# Euler angles and their limits: the volume element and linear CO₂

Answer each **Predict** prompt before reading on.

## 1. Angular velocity

Let the active rotation $R=R_z(\phi)R_y(\theta)R_z(\chi)$ carry body components into space components, with right-handed axes, $0\le\theta\le\pi$ and $0\le\phi,\chi<2\pi$. The body components of the angular velocity are defined by $R^{T}\dot R\,\mathbf a=\boldsymbol\omega\times\mathbf a$ for any vector $\mathbf a$.

**Predict.** Each Euler rate turns the body about one axis. Are the three axes perpendicular?

Differentiating the product gives one term per angle. In body components, the $\theta$ axis is $R_z(-\chi)\mathbf e_y=(\sin\chi,\cos\chi,0)$, the $\phi$ axis is $R^T\mathbf e_z=(-\sin\theta\cos\chi,\sin\theta\sin\chi,\cos\theta)$, and the $\chi$ axis is $(0,0,1)$. Adding the contributions gives

$$
\begin{aligned}
\omega_x&=\sin\chi\,\dot\theta-\sin\theta\cos\chi\,\dot\phi,\\
\omega_y&=\cos\chi\,\dot\theta+\sin\theta\sin\chi\,\dot\phi,\\
\omega_z&=\cos\theta\,\dot\phi+\dot\chi .
\end{aligned}
$$

The $\theta$ axis is perpendicular to the other two, whose scalar product is $\cos\theta$.

## 2. The volume element

Write $\boldsymbol\omega=W(\dot\theta,\dot\phi,\dot\chi)^T$. The squared angular speed defines the dimensionless metric

$$
G=W^TW=\begin{pmatrix}1&0&0\\0&1&\cos\theta\\0&\cos\theta&1\end{pmatrix},\qquad \det G=\sin^2\theta .
$$

The volume element and its total are therefore

$$
dV=\sin\theta\,d\theta\,d\phi\,d\chi,\qquad \int dV=2\cdot2\pi\cdot2\pi=8\pi^2 .
$$

**Predict.** Do unequal moments of inertia change the angular dependence?

With principal body axes, the kinetic energy $K=\tfrac12\sum_a I_a\omega_a^2$ has the metric $g=W^T\mathrm{diag}(I_x,I_y,I_z)W$. Determinants multiply, so

$$
\sqrt{\det g}=\sqrt{I_xI_yI_z}\,\sin\theta .
$$

The moments supply a constant factor of dimension $(\text{mass}\times\text{length}^2)^{3/2}$. The determinant vanishes in two ways: through $\sin\theta$ or through a moment.

## 3. The polar limit

**Predict.** Which combination of angles is lost at $\theta=0$?

There $R=R_z(\phi+\chi)$, so $\phi-\chi$ is lost. At $\theta=\pi$, $R=R_z(\phi-\chi)R_y(\pi)$, and $\phi+\chi$ is lost.

The eigenvalues of $G$ are $1$ and $1\pm\cos\theta$, the latter pair belonging to the directions $(0,1,\pm1)$. Near the north pole,

$$
1-\cos\theta=\frac{\theta^2}{2}\left(1-\frac{\theta^2}{12}+\dots\right).
$$

Near the equator, with $\theta=\pi/2+\delta$, the pair is $1\mp\delta+O(\delta^3)$. Define the crossover as the angle where the smallest eigenvalue falls to $1/2$, which gives $\theta=\pi/3$ and $2\pi/3$. Two polar caps of angular radius $\theta_m\le\pi/2$ hold the fraction $1-\cos\theta_m$ of the volume, so this crossover divides the orientations in half.

**Predict.** Can a finite angular velocity require a divergent Euler rate?

Inverting the relations of Section 1 gives

$$
\dot\phi=\frac{\omega_y\sin\chi-\omega_x\cos\chi}{\sin\theta},\qquad \dot\chi=\omega_z-\cos\theta\,\dot\phi .
$$

The body $z$ axis moves at angular speed $\Omega$, where $\Omega^2=\omega_x^2+\omega_y^2=\dot\theta^2+\sin^2\theta\,\dot\phi^2$. At its closest approach $\theta_m>0$ to the pole, $\dot\theta=0$ and

$$
|\dot\phi|=\frac{\Omega}{\sin\theta_m}=\frac{\Omega}{\theta_m}\left(1+\frac{\theta_m^2}{6}+\dots\right).
$$

The rate diverges as $\theta_m\to0$ while $K$ stays finite. This singularity belongs to the coordinates, since choosing another space axis moves it.

## 4. The linear limit

Model CO₂ as three distinguishable point masses with fixed bond length $r$, bond angle $\pi-\rho$ and centre of mass at rest. Define

$$
\kappa=\frac{m_C}{m_C+2m_O},\qquad I_0=2m_Or^2,\qquad s=\sin\frac\rho2 .
$$

Place the oxygens at $(-\kappa rs,\,0,\,\pm r\cos\frac\rho2)$ and the carbon at $((1-\kappa)rs,\,0,\,0)$. These axes are principal, with

$$
I_x=I_0(1-s^2),\qquad I_z=\kappa I_0s^2,\qquad I_y=I_x+I_z .
$$

The ratio $I_z/I_x=\kappa\tan^2(\rho/2)$ has two regimes:

$$
\frac{I_z}{I_x}=\frac{\kappa\rho^2}{4}\left(1+\frac{\rho^2}{6}+\dots\right)\quad(\rho\ll1),
$$

$$
\frac{I_z}{I_x}=\frac{4\kappa}{\eta^2}\left(1-\frac{\eta^2}{6}+\dots\right)\quad(\eta=\pi-\rho\ll1).
$$

The two moments cross at $\rho_\times=2\arctan(\kappa^{-1/2})$.

**Predict.** What volume remains at $\rho=0$?

All nuclei now lie on the $z$ axis, so changing $\chi$ moves none of them and $\chi$ is undefined. With $I_z=0$,

$$
K=\tfrac12I_0(\dot\theta^2+\sin^2\theta\,\dot\phi^2).
$$

The metric of the two remaining angles has determinant $I_0^2\sin^2\theta$. The angular element is $\sin\theta\,d\theta\,d\phi$, with total $4\pi$.

**Predict.** Where has the factor $2\pi$ gone?

Let $\rho$ vary. The bending motion carries no angular momentum in the body frame, because the two oxygen contributions cancel and the carbon moves radially. Differentiating the positions adds $\tfrac12g_\rho\dot\rho^2$ to $K$, with

$$
g_\rho=\frac{I_0}{4}\left[\kappa+(1-\kappa)s^2\right]\;\to\; I_b=\frac{\kappa I_0}{4}.
$$

Since $I_z\to I_b\rho^2$, keeping the leading term of each coefficient gives

$$
K\simeq\tfrac12I_0\Omega^2+\tfrac12I_b(\dot\rho^2+\rho^2\omega_z^2).
$$

At fixed $\theta$ and $\phi$, $\omega_z=\dot\chi$, so $(\rho,\chi)$ are plane polar coordinates of a two-dimensional bend. The factor $2\pi$ is the range of its azimuth.

Expanding $\sqrt{I_xI_yI_z}$ gives the relative correction $-(7-3\kappa)\rho^2/24$, and $\sqrt{g_\rho}$ gives $(1-\kappa)\rho^2/(8\kappa)$. The metric $g_4$ of all four coordinates thus has

$$
\sqrt{\det g_4}=I_0I_b\,\rho\sin\theta\left[1+\gamma\rho^2+O(\rho^4)\right],\qquad
\gamma=\frac{(1-3\kappa)(3-\kappa)}{24\kappa}.
$$

## 5. Temperature and quantum scales

Assume the bending potential $U=\tfrac12I_b\omega_b^2\rho^2$ and thermal equilibrium at temperature $T$.

**Predict.** How many dimensionless groups can be formed from $m_C$, $m_O$, $r$, $\omega_b$, $\hbar$ and $k_BT$?

Six quantities in three independent dimensions leave three groups. With $B=\hbar^2/(2I_0)$, choose

$$
\kappa,\qquad \tau=\frac{k_BT}{B},\qquad u=\frac{\hbar\omega_b}{k_BT}.
$$

In the classical partition function, the four Gaussian momentum integrals give $(2\pi k_BT/h^2)^2\sqrt{\det g_4}$. Put $\sigma^2=2k_BT/(I_b\omega_b^2)$ and take $\sigma\ll1$, extending the $\rho$ integral to infinity:

$$
q_{\rm cl}\simeq\left(\frac{2\pi k_BT}{h^2}\right)^2 8\pi^2I_0I_b\int_0^\infty\rho\,(1+\gamma\rho^2)\,e^{-\rho^2/\sigma^2}d\rho
=\frac{\tau}{u^2}\,(1+\gamma\sigma^2).
$$

The leading term is a linear-rotor factor $\tau$ times a planar-oscillator factor $u^{-2}$. To locate the quantum crossovers, quantize these as two separate models.

**Rotor.** The levels $BJ(J+1)$, with degeneracy $2J+1$, give $q_{\rm rot}=\sum_J(2J+1)e^{-J(J+1)/\tau}$. For $\tau\ll1$, the first two terms are $1+3e^{-2/\tau}$. For $\tau\gg1$, the Euler–Maclaurin formula gives the integral $\tau$ and the endpoint terms $\tfrac12-\tfrac16$, so

$$
q_{\rm rot}=\tau+\tfrac13+O(1/\tau).
$$

The leading forms $1$ and $\tau$ meet at $\tau=1$.

**Predict.** Does cooling drive the bend amplitude to zero?

**Bend.** The levels $(v+1)\hbar\omega_b$, with $v=0,1,\dots$, have degeneracy $v+1$. The virial theorem gives $\langle\rho^2\rangle_v=(v+1)\rho_0^2$, and Boltzmann averaging yields

$$
\langle\rho^2\rangle=\rho_0^2\coth\frac u2,\qquad \rho_0^2=\frac{\hbar}{I_b\omega_b}=\frac{8}{\kappa\tau u}.
$$

For $u\gg1$ this is $\rho_0^2(1+2e^{-u}+\dots)$, so a zero-point amplitude survives. For $u\ll1$ it is $\sigma^2(1+u^2/12+\dots)$. The leading forms meet at $u=2$. Both rest on the small-bend premise $\langle\rho^2\rangle\ll1$.

**Predict.** What changes if all masses are multiplied by $\lambda$ at fixed $r$ and fixed potential $U(\rho)$?

The moments scale as $\lambda$ and $\omega_b$ as $\lambda^{-1/2}$. The rotor crossover temperature therefore scales as $\lambda^{-1}$, the bend crossover temperature as $\lambda^{-1/2}$, and $\rho_0$ as $\lambda^{-1/4}$.

## 6. Numbers for the CO₂ model

Take masses of 12 amu for carbon and 16 amu for oxygen, at 300 K. Assume a bond length of 1.2 Å and a bending wavenumber $\omega_b/(2\pi c)$ of 650 cm⁻¹. The results belong to this model.

| Quantity | Value |
|---|---|
| Moment $I_0$ | 7.65 × 10⁻⁴⁶ kg m² |
| Rotational constant $B/(hc)$ | 0.366 cm⁻¹ |
| Rotor crossover $B/k_B$ | 0.526 K |
| Bend crossover $\hbar\omega_b/(2k_B)$ | 468 K |
| $\tau$ | 570 |
| $u$ | 3.12 |
| Measure coefficient $\gamma$ | 0.0758 |
| Zero-point amplitude $\rho_0$ | 7.36° |
| Thermal amplitude $\sqrt{\langle\rho^2\rangle}$ | 7.70° |
| Inertial crossover $\rho_\times$ | 124.8° |

**Predict.** On which side of each crossover does the model lie?

The rotor is on the classical side, with a leading relative correction $1/(3\tau)$ of 5.85 × 10⁻⁴. The bend is on the quantum side, its amplitude exceeding $\rho_0$ by 4.5%. The shape is nearly linear: at the thermal amplitude, $I_z/I_x$ is 0.00123.

On cooling, the bend amplitude $\sqrt{\langle\rho^2\rangle}$ levels off at $\rho_0$, here 7.36°, while the classical amplitude $\sigma$ falls toward zero as $\sqrt T$. Both are plotted against temperature, with the masses, $r$ and $\omega_b$ fixed at the values above. The leading forms $\rho_0$ and $\sigma$ cross at 468 K, where the full amplitude exceeds them by 15%, and on further heating it approaches $\sigma$ from above.

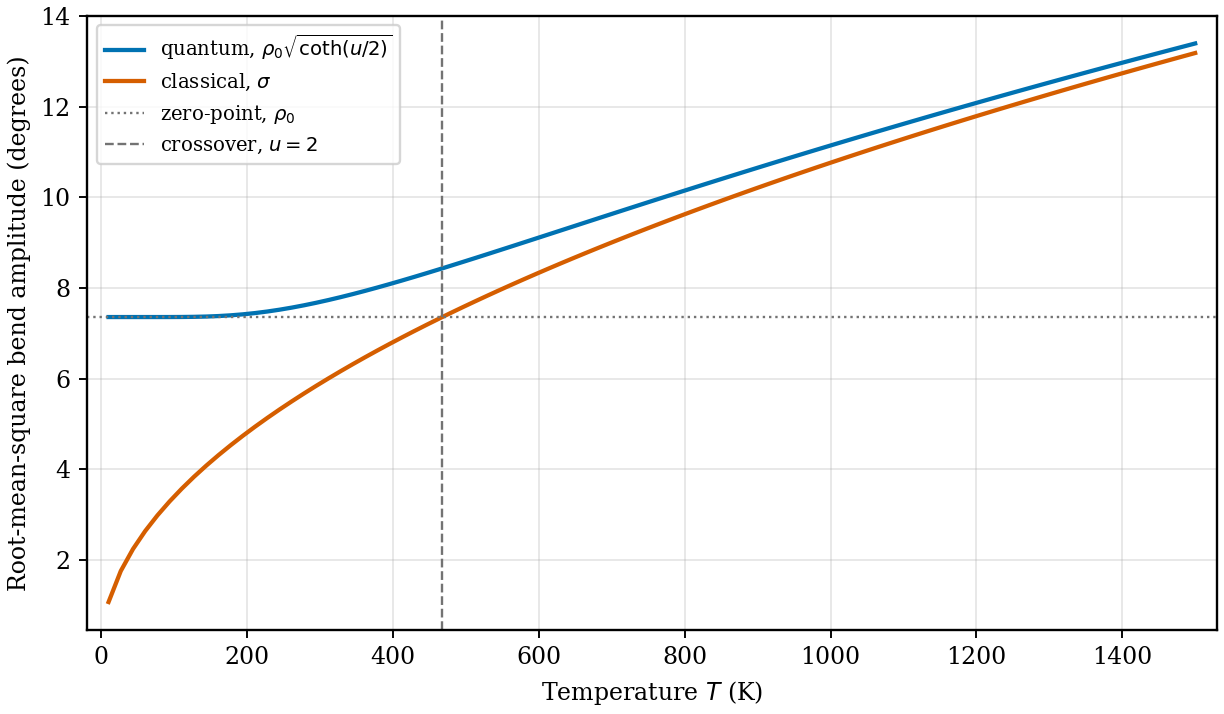

For the classical linear rotor, equipartition gives a root-mean-square speed $\Omega=\sqrt{2k_BT/I_0}$ of 3.29 × 10¹² rad/s. An axis passing 1° from the pole at this speed reaches $|\dot\phi|$ of 1.89 × 10¹⁴ rad/s, and the two caps of that radius hold a fraction 1.52 × 10⁻⁴ of all orientations.